# Long-wavelength limit of the screened form factor in a model wiring metal

## Problem

An aluminium-like wiring metal is modelled as a face-centred cubic lattice of ions in a neutralising electron gas at zero temperature, with $E_k=\hbar^2k^2/2m$ and the free-electron mass $m$. The assumed parameters are the valence $Z$ = 3, the cubic lattice constant $a$ = 4.0 Å and the core radius $r_c$ = 0.6 Å. All numerical results are those of this model. Formulas are in SI units, with $e>0$.

An electron at distance $r$ from an ion has the local empty-core potential energy

$$u(r)=\begin{cases}0,& r<r_c,\\ -Ze^2/4\pi\varepsilon_0r,& r>r_c.\end{cases}$$

Screening is linear. An induced electron density $\delta n(q)$ adds the potential energy $v(q)[1-G(q)]\,\delta n(q)$, where $v=e^2/\varepsilon_0q^2$. Exchange and correlation enter through the assumed local-field factor

$$G(q)=\frac{q^2}{2(q^2+k_F^2)}.$$

Fourier transforms are divided by the volume per ion, $\Omega_0$.

1. Derive the screened form factor $w(q)$.
2. Find its limit for $q\to0$, show that it depends on neither the core nor $G$, and evaluate it.
3. Find the term of order $q^2$.
4. Evaluate $w$ at $q/k_F$ = 0.1 and 0.5, and at the (111) reciprocal-lattice vector. Repeat with $G=0$, and separately with an assumed smaller core, $r_c'$ = 0.5 Å.

## Solution

### 1. Screened form factor

With a convergence factor $e^{-\lambda r}$, the bare form factor is

$$w_b(q)=-\frac{Ze^2}{\varepsilon_0\Omega_0q}\lim_{\lambda\to0^+}\int_{r_c}^\infty e^{-\lambda r}\sin qr\,dr=-\frac{Z}{\Omega_0}\,v(q)\cos qr_c .$$

The electrons respond to the total potential, $\delta n=\chi_0w$. First-order perturbation theory for both spin directions gives the principal-value integral

$$\chi_0(q)=-4\,\mathrm P\!\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac{1}{E_{\mathbf k+\mathbf q}-E_{\mathbf k}}=-N_FF(x),\qquad x=\frac{q}{2k_F}.$$

Here $N_F=mk_F/\pi^2\hbar^2=3n/2E_F$ is the density of states per volume at the Fermi energy, and $n=k_F^3/3\pi^2$ is the electron density. Integrating over angles and then over $t=k/k_F$ yields the Lindhard function

$$F(x)=\frac1{2x}\int_0^1t\ln\left|\frac{x+t}{x-t}\right|dt=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|=1-\frac{x^2}{3}+O(x^4).$$

Self-consistency requires $w=w_b+v(1-G)\chi_0w$. Hence

$$w=\frac{w_b}{\epsilon},\qquad \epsilon(q)=1+\frac{k_{TF}^2}{q^2}F(1-G),\qquad k_{TF}^2=\frac{e^2N_F}{\varepsilon_0}=\frac{3ne^2}{2\varepsilon_0E_F}.$$

### 2. The limit

Take any local core whose potential differs from $-Ze^2/4\pi\varepsilon_0r$ by an absolutely integrable function. The transform $\Delta w(q)$ of that difference is bounded. Charge neutrality, $n=Z/\Omega_0$, gives $w_b=-nv+\Delta w$, so that

$$w(q)=\frac{-ne^2/\varepsilon_0+q^2\Delta w(q)}{q^2+k_{TF}^2F(1-G)}.$$

As $q\to0$, the core term $q^2\Delta w$ vanishes, $F\to1$, and any $G$ of order $q^2$ drops out. Therefore

$$\boxed{\,w(q\to0)=-\frac{ne^2}{\varepsilon_0k_{TF}^2}=-\frac{n}{N_F}=-\frac23E_F\,}$$

The number of electrons in the screening cloud of one ion is then $\Omega_0\,\delta n(q\to0)=\Omega_0N_F\cdot\tfrac23E_F=Z$, so the cloud cancels the ionic charge.

The cubic cell holds four ions. With $\hbar^2/2m$ = 3.810 eV Å² and $e^2/\varepsilon_0$ = 181.0 eV Å:

- $\Omega_0=a^3/4$ = 16 Å³
- $n=Z/\Omega_0$ = 0.1875 Å⁻³
- $k_F=(3\pi^2n)^{1/3}$ = 1.771 Å⁻¹
- $E_F=\hbar^2k_F^2/2m$ = 11.95 eV
- $N_F=3n/2E_F$ = 0.02354 eV⁻¹ Å⁻³
- $k_{TF}^2=e^2N_F/\varepsilon_0$ = 4.260 Å⁻²

The limit is $w(q\to0)$ = **−7.964 eV**.

### 3. The term of order $q^2$

For the empty core,

$$w(q)=-\frac23E_F\,\frac{\cos qr_c}{q^2/k_{TF}^2+F(1-G)}.$$

Insert $\cos qr_c=1-q^2r_c^2/2$, $F=1-q^2/12k_F^2$ and $G=q^2/2k_F^2$, each up to terms of order $q^4$:

$$w(q)=-\frac23E_F\left[1-Cq^2+O(q^4)\right],\qquad C=\frac{r_c^2}{2}+\frac1{k_{TF}^2}-\frac1{12k_F^2}-\frac1{2k_F^2}.$$

In the same order of terms,

$C$ = (0.1800 + 0.2347 − 0.0266 − 0.1595) Å² = **0.229 Å²**.

The core enters through the first term and the local field through the last.

### 4. Finite wave numbers

The (111) vector has length $q_{111}=2\pi\sqrt3/a$. The formulas of part 1 give:

| Quantity | $q/k_F$ = 0.1 | $q/k_F$ = 0.5 | $q=q_{111}$ |
|---|---|---|---|
| $q$ (Å⁻¹) | 0.1771 | 0.8853 | 2.721 |
| $F$ | 0.9992 | 0.9789 | 0.7710 |
| $G$ | 0.00495 | 0.100 | 0.351 |
| $\epsilon$ | 136.1 | 5.789 | 1.288 |
| $w_b$ (eV) | −1076 | −37.32 | 0.282 |
| $w$ (eV) | −7.906 | −6.447 | 0.219 |
| $w$ with $G=0$ (eV) | −7.867 | −5.905 | 0.196 |
| $w$ with $r_c'$ (eV) | −7.920 | −6.757 | −0.743 |

At the smallest wave number the expansion of part 3 gives −7.907 eV, compared with the full value of −7.906 eV. All three screened form factors there lie within 2% of $-\tfrac23E_F$.

At $q_{111}$ the core radius decides the sign. The first zero of $w$ lies at $q_0=\pi/2r_c$, which is 2.62 Å⁻¹ for $r_c$ and 3.14 Å⁻¹ for $r_c'$. These values lie on either side of $q_{111}$, so $w(q_{111})$ is positive for the larger core and negative for the smaller, although both have the same long-wavelength limit of −7.964 eV.

How do the core and the local field act between the long-wavelength limit and $q_{111}$? The plot shows $w(q)$ at fixed $Z$ = 3 and $a$ = 4.0 Å, for $r_c$ = 0.6 Å with and without $G$, and for $r_c'$ = 0.5 Å with $G$. All three curves start from $-\tfrac23E_F$ and separate as $q$ grows: $G$ increases $|w|$ but leaves the zero in place, whereas the smaller core moves the zero from $q/k_F$ = 1.48 to 1.77, past $q_{111}/k_F$ = 1.54.

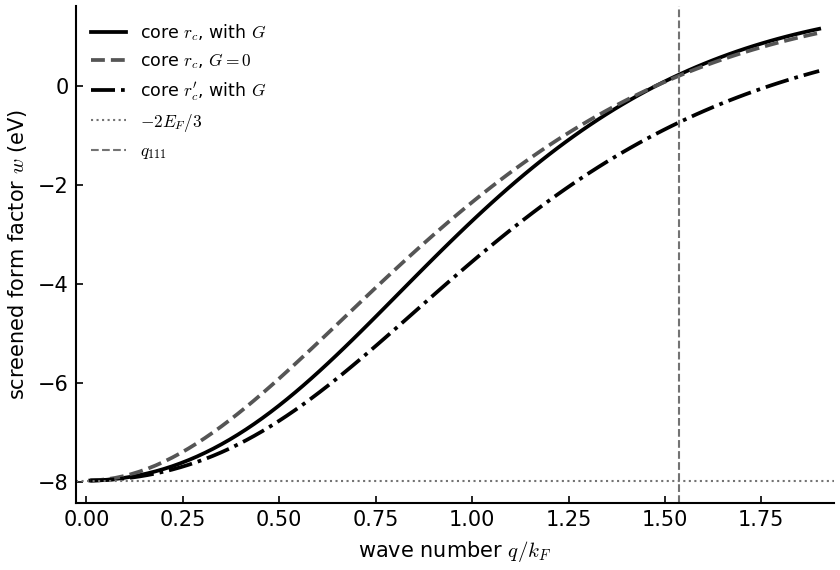

